# Where should the sum stop?

In muonic hydrogen, a muon orbits a proton. Virtual electron pairs slightly change their attraction and shift the 2S and 2P levels. You are writing a program for the second-order part of these shifts, with a nonrelativistic muon, a point-like proton and no spin.

For each level, the program adds terms numbered by $k$, built from so-called Sturmian functions, and stops at $k=K$. The figure shows the size of everything left out. The horizontal line marks the next effect, the third-order shift of the 2P–2S interval.

**(a)** Choose the smallest $K$ for each level that brings its remainder below the line.

**(b)** A stricter user wants both remainders below one tenth of the line's value. Choose new cutoffs. Which level deserves the extra computing time?

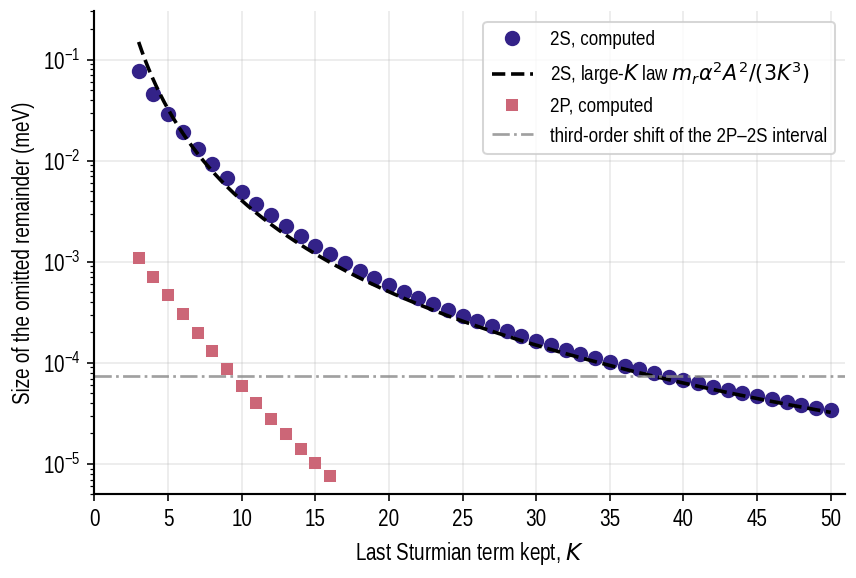

## Worked solution

**(a)** Follow the line from the left. The squares pass beneath it between $K=9$ and $K=10$, so choose 10 for 2P. The circles reach it only near $K=39$. They cross at a shallow angle, so 40 is a safe reading for 2S.

**(b)** One tenth is one full decade down the logarithmic axis.

For 2P, the last square lies almost exactly at that level. The squares are still falling, so take $K=17$, one step further.

For 2S, the target lies beyond the plot. At large $K$ the circles follow the dashed law, in which the remainder is proportional to $1/K^3$. A tenfold reduction therefore multiplies $K$ by $\sqrt[3]{10}\approx2.15$:

$$K\approx 40\times2.15=86.$$

Choose 90 for a little margin.

The stricter target costs 7 more terms for 2P but 50 more for 2S, so the extra time belongs to 2S. The reason lies close to the proton, where the added potential is strongest. The 2S wave reaches in there, and many terms are needed to describe its response. The 2P wave vanishes at the proton, so its high terms matter much less.